FLUORINE EMISSION JUMP MEASURES THE INITIAL LOADING
A self-study guide: cover each answer until you have made your own prediction.

1. The chamber and the claim

A tungsten film of exposed area A₀ is removed by fluorine atoms in a chamber of volume V. The gas is well mixed, so the F density n has one value throughout the chamber. Four conventions fix the bookkeeping.

• S is the number of F atoms supplied per unit time. It is constant.
• L·n is the number lost per unit time by every path other than the film. L is a volume per time. It is the sum of the pumping speed Q and a first-order wall recombination term K, so L = Q + K. It is constant too.
• k·A·n is the number consumed per unit time by a film of area A. The coefficient k is a speed.
• U₀, the initial utilisation, is the fraction of the supplied F atoms that the film consumes while its area is A₀.

Two densities are compared. The starting density n₀ is the steady value reached with the full area A₀ present, not the value at the instant the supply is switched on. The cleared density n₁ is the steady value reached with no film left.

The claim is

n₁/n₀ = 1 + kA₀/L = 1/(1 − U₀).

The quantity x = kA₀/L is called the initial loading. The claim says that the jump in density gives x directly, as n₁/n₀ − 1.

Stop and predict. Suppose S is doubled and k, A₀ and L stay as they are. Does the ratio n₁/n₀ double, stay the same or fall?

Keep your answer. The first derivation settles it.

2. First derivation: a balance for the density

The number of F atoms in the chamber is Vn. It grows by supply and shrinks by the two kinds of loss:

V dn/dt = S − (L + kA)n.

Stop and predict. Start with n = 0 and keep A = A₀. What shape does n(t) take, and where does it end?

Answer. The equation is linear with constant coefficients. Its solution is

n(t) = [S/(L + kA₀)]·[1 − exp(−(L + kA₀)t/V)].

The exponential dies out with the time constant V/(L + kA₀), which leaves the first plateau:

n₀ = S/(L + kA₀).

Now the film is gone, so A = 0. The balance becomes V dn/dt = S − Ln. If the film vanishes at t = 0 with the density at n₀, the solution is

n(t) = n₁ − (n₁ − n₀)·exp(−Lt/V), with n₁ = S/L.

Stop and predict. What cancels when you divide n₁ by n₀?

Answer. The supply cancels:

n₁/n₀ = (S/L)·(L + kA₀)/S = 1 + kA₀/L.

This settles the first question. Doubling S doubles both plateaus and leaves their ratio unchanged.

The utilisation remains to be brought in. The film consumes kA₀n₀ atoms per unit time out of S, so

U₀ = kA₀n₀/S = kA₀/(L + kA₀).

Subtract this from 1:

1 − U₀ = L/(L + kA₀).

The reciprocal of the right-hand side is 1 + kA₀/L. Therefore n₁/n₀ = 1/(1 − U₀), and the first derivation is complete.

3. Second derivation: the life of one atom

Set the density equation aside and follow a single F atom from the moment it enters. Let P(a) be the probability that it is still in the chamber, as a free atom, at age a. At entry P(0) = 1.

In a short time da, a surviving atom is lost to pump or wall with probability (L/V)da. It is consumed by the film with probability (kA₀/V)da. These probabilities do not depend on its age.

Stop and predict. The atom must end in one of two ways. Can you write the probability of each ending using one common integral?

Answer. Define the mean stay with the film present,

T₀ = ∫ P(a) da, taken from a = 0 to ∞.

To end on the film at age a, the atom must survive to a and then react. Adding over all ages gives

probability of ending on the film = (kA₀/V)T₀,
probability of ending at pump or wall = (L/V)T₀.

The survival probability obeys dP/da = −[(L + kA₀)/V]P, so it decays exponentially to zero. Every atom therefore ends in one of the two ways, and the two probabilities add to 1. The first of them is the fraction of supplied atoms that the film consumes, which is U₀. Hence

U₀ = (kA₀/V)T₀ and 1 − U₀ = (L/V)T₀.

With the film gone, one ending remains. Call the new mean stay T₁. The same argument gives

1 = (L/V)T₁.

Stop and predict. You know how long an atom stays on average. How do you get the number of atoms present?

Answer. Sort the atoms by age. Those with ages between a and a + da entered during an interval of length da, and S·da atoms entered in it. A fraction P(a) of them is left. The expected number present is therefore

N = S ∫ P(a) da = S × (mean stay).

So N₀ = ST₀ with the film and N₁ = ST₁ without it. The volume is the same in both cases, and the densities have the ratio of the numbers:

n₁/n₀ = T₁/T₀ = 1/(1 − U₀).

The loading follows from the two endings. Divide the film probability by the other one:

U₀/(1 − U₀) = kA₀/L.

Add 1 to both sides. The left side becomes 1/(1 − U₀), so

1/(1 − U₀) = 1 + kA₀/L.

This completes the second derivation. The jump appears here as a lengthening of the mean stay: removing one way to end lets each atom stay longer.

4. From density to light

A plasma in the chamber excites F atoms and a small admixture of argon. Take one emission line of each, with the background subtracted. Assume that each line is excited by electron impact on ground-state atoms. Then

I(F) = c·g·n and I(Ar) = c′·g·n(Ar).

Here g is a common excitation factor, which may drift, for instance with the electron density. The coefficients c and c′ contain the detection efficiencies and the remaining excitation and emission factors. Their ratio c/c′ is taken as constant, and so is the argon density n(Ar).

Stop and predict. The factor g falls while the film clears. Which quantity still shows the density ratio: the F line alone, or the F line divided by the Ar line?

Answer. Form the normalised signal

Y = I(F)/I(Ar) = (c/c′)·n/n(Ar).

The factor g has cancelled. Since c/c′ and n(Ar) are constant,

Y₁/Y₀ = n₁/n₀ = 1 + kA₀/L = 1/(1 − U₀).

If c is also constant, the F line alone gives (g₁/g₀)·(n₁/n₀), which contains the drift.

5. A model chamber with low film area

Low film area here means kA₀ < L. The following values are assumed for a model chamber:

k = 40 cm/s
A₀ = 300 cm²
Q = 6 × 10⁴ cm³/s
K = 4 × 10⁴ cm³/s
V = 3 × 10⁴ cm³
S = 4 × 10²⁰ s⁻¹

Stop and predict. Which is larger, x or U₀?

Answer. From the result, U₀ = x/(1 + x), so U₀ is smaller than x. The model gives x = 0.120 and U₀ = 0.107. The two plateaus are

n₀ = 3.57 × 10¹⁵ cm⁻³,
n₁ = 4.00 × 10¹⁵ cm⁻³,

and their ratio is 1.12.

Does the first plateau have time to form? Assume an even film holding 5 × 10¹⁷ tungsten atoms per cm², and let each leave as WF₆. Each tungsten atom then takes up six F atoms. An even film keeps its area A₀ until it is used up. Because n does not exceed n₀ while the density rises from zero, the film lasts at least

6 × (tungsten atoms per area)/(kn₀) = 21 s.

The density comes within a fraction 0.01 of n₀ after 1.23 s, which is shorter. The starting plateau can be read.

After clearing, the time constant is V/L = 0.300 s. The unfinished part of the jump falls to a fraction 0.01 after 1.38 s. A reading taken earlier gives too small a jump.

Stop and predict. Someone knows the pumping speed Q but leaves out wall recombination, and writes the jump as 1 + kA₀/Q. Is this value too high or too low?

Answer. Too high, because Q is smaller than L. In the model it gives 1.20 instead of 1.12. The loading measured by the jump refers to all losses other than the film.

6. Reading a signal

In a separate exercise, the background-subtracted readings in counts are:

Start: F line 500, Ar line 400
Cleared: F line 520, Ar line 380

Stop and calculate Y₁/Y₀ before reading on.

Answer. The normalised ratio is

r = (520/380)/(500/400) = 1.095.

It gives the loading x = r − 1 = 0.0947 and the utilisation U₀ = 1 − 1/r = 0.0865. The F line alone would give a utilisation of 0.0385, which is too low. With constant argon density, the fall of the Ar line shows that the product c′g fell. Since c/c′ is constant, cg fell by the same factor, and this hid part of the rise in F.

Stop and predict. The ratio r has a relative uncertainty of 1 percent. Is the relative uncertainty of U₀ the same?

Answer. Differentiate U₀ = 1 − 1/r. This gives dU₀ = dr/r². Divide by U₀ = (r − 1)/r:

dU₀/U₀ = (dr/r)/(r − 1).

To first order, the relative uncertainty of U₀ is 10.6 percent. The factor 1/(r − 1) equals 1/x, so a lower film area makes the inferred utilisation more sensitive to errors in r.

7. When part of the film is left

Let a fraction f of the initial area remain, and let the area change slowly enough for the density to follow its steady value S/(L + fkA₀).

Stop and predict. At f = 1/2, has the density completed half of its rise?

Answer. The completed fraction of the rise is

(n − n₀)/(n₁ − n₀) = (1 − f)/(1 + fx).

At f = 1/2 this is 1/(2 + x), which is below one half. In the model chamber of section 5 it is 0.472. As x tends to zero it tends to 1/2, so in the limit of low loading the signal rises in proportion to the area cleared.

The cleared fraction 1 − f of the initial film area is varied at fixed S and L, and the steady density is plotted relative to n₀ for three loadings: x = 0.12 as in the model chamber, x = 0.5 and x = 1. Each curve ends at 1 + x, so the height of the full jump gives the initial loading. The curve for the model chamber is nearly straight, while at higher loading the density rises slowly at first and more steeply towards the end of clearing.

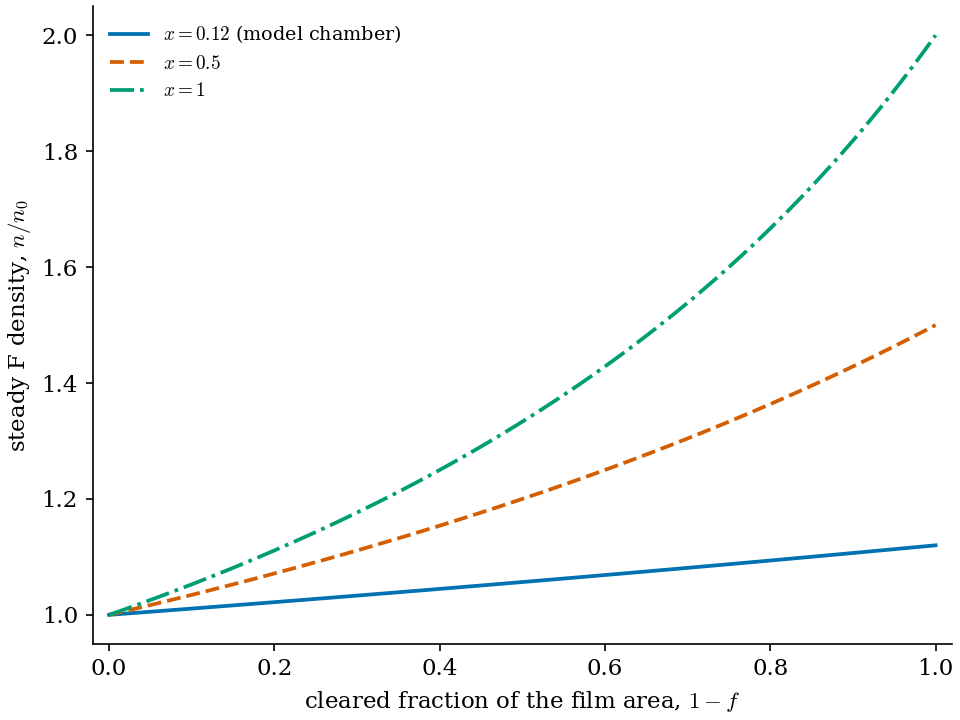

8. What each route assumes

Both routes assume a uniform density, a fixed volume, and the same S and L before and after clearing. Both compare steady states.

The first route treats n as a smooth density and uses a rate balance. Its two equalities need different premises. At the first plateau, conservation alone gives Ln₀ = S(1 − U₀), and after clearing Ln₁ = S. Dividing gives n₁/n₀ = 1/(1 − U₀) whatever the rate law of the film. The form 1 + kA₀/L needs more: the film must consume F at a rate proportional to n.

The second route assumes that each atom has fixed chances per unit time of reaching its two endings, whatever its age. For the film, this is the first-order law stated for one atom. The route also assumes a constant mean rate of entry. It yields the expected number of atoms and needs no differential equation for the density.

The optical reading adds the premises of section 4: a constant argon density, a constant c/c′, and background-free lines excited from the ground state.

Stop and predict. The surface uncovered by the film recombines F, so L rises to L′ after clearing. Does the jump then overstate or understate U₀?

Answer. The cleared density is now S/L′, and the measured ratio is r = (L + kA₀)/L′. The inferred utilisation is

1 − 1/r = 1 − L′/(L + kA₀).

It falls short of the true U₀ by (L′ − L)/(L + kA₀). Relative to U₀ the shortfall is (L′ − L)/(kA₀). If L rises by as much as kA₀, the jump vanishes altogether. The smaller the film area, the smaller the change in L that suffices to hide the loading.